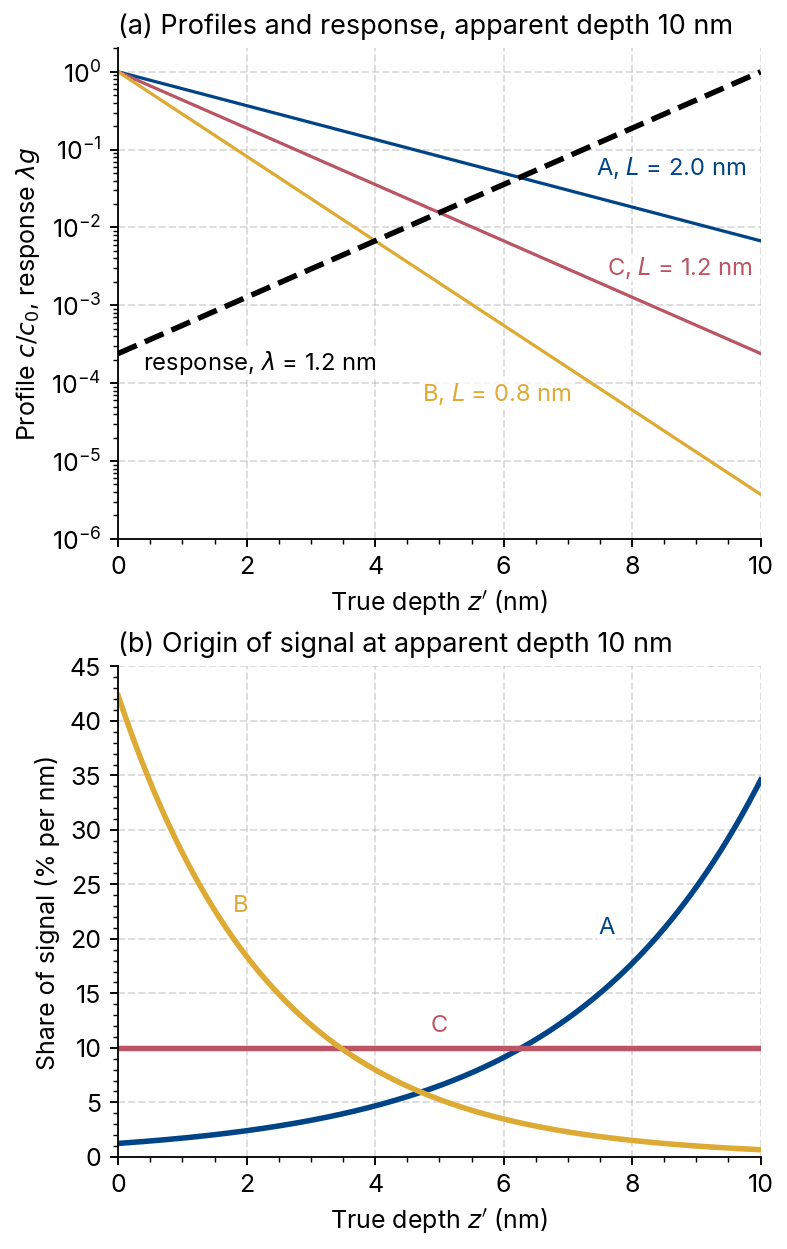

**Panel (a), left end of the dashed line.** An ion beam erodes a sample and also pushes some dopant atoms inward, so they leave late. In this model the delay is exponential: an atom from true depth $z'$ is counted at apparent depth $z = 10$ nm with weight $\lambda g = e^{-(z-z')/\lambda}$. The weight is small at the surface but not zero. That remainder is why atoms from the very top can still appear in a signal labelled 10 nm.

**Panel (a), right end of the yellow line.** Each depth contributes the product of dopant and response. For B, the surface offers plenty of dopant with a poor weight; 10 nm offers full weight but almost no dopant. Since the other factor is 1 in each case, compare the dashed line's left end with the yellow line's right end. The surface wins by nearly two decades. B's signal exists at 10 nm chiefly because mixing carries inward dopant that began much nearer the surface.

**Panel (a), where yellow meets dashed.** Both factors are about $7\times10^{-3}$ here, so their product is only about $5\times10^{-5}$, well below the surface product. No favoured depth exists in the interior: two straight lines on a logarithmic scale add to another straight line, whose maximum must lie at an end. Only equal and opposite slopes leave no preferred end.

**Panel (b), the level line C.** This is that exception. Per nanometre, the dopant thins by exactly the factor by which the response grows, so the depth preference vanishes. The height follows without any knowledge of $L$ or $\lambda$: 100% spread evenly over 10 nm. At an apparent depth of 20 nm the line would still be level, but half as high.

**Panel (b), left end of B.** The area under the curve from 0 to 2 nm is more than half of B's signal. The model uses the same response at every depth, whereas a real mixed layer must first form near the surface. B's signal strength therefore depends on the part of the sample where this assumption is weakest. A draws little from there.

**Panel (b), the right edge.** The three heights here reveal the slope of the measured profile, although that profile is not drawn. Let the apparent depth advance slightly. The signal from dopant already reached fades at the rate $1/\lambda$, while newly reached dopant replaces a fraction $f$ per nanometre, which is the height at this edge. The local decay length $\ell$ of the signal therefore obeys

$$\frac{1}{\ell}=\frac{1}{\lambda}-f .$$

For C, $1/(0.833-0.100)=1.36$ nm, still longer than either of its two lengths. Now read A's height, write it as a fraction per nanometre, and do the same: the result lies close to A's own $L$. For B, $f$ is so small that $\ell$ is nearly $\lambda$, and the slope describes the instrument.

**Panel (b), right end of A, continued to greater depth.** Why does A's slope settle at that of the sample? Suppose $f$ is above $1/\lambda-1/L=0.33$ per nm, as it is here by a small margin. Then the signal fades more slowly than the dopant supplying it, and the fresh share must fall. If $f$ were below that value, the signal would fade faster than the supply, and the share would rise. The balance corrects itself, and at balance $\ell=L$.

For B the same expression is negative, a share that cannot exist, so $f$ sinks towards zero and $\ell$ towards $\lambda$. For C the balance point is exactly zero, and $f=1/z$ creeps towards it. The longer length thus sets the deep slope, provided the dopant itself continues exponentially.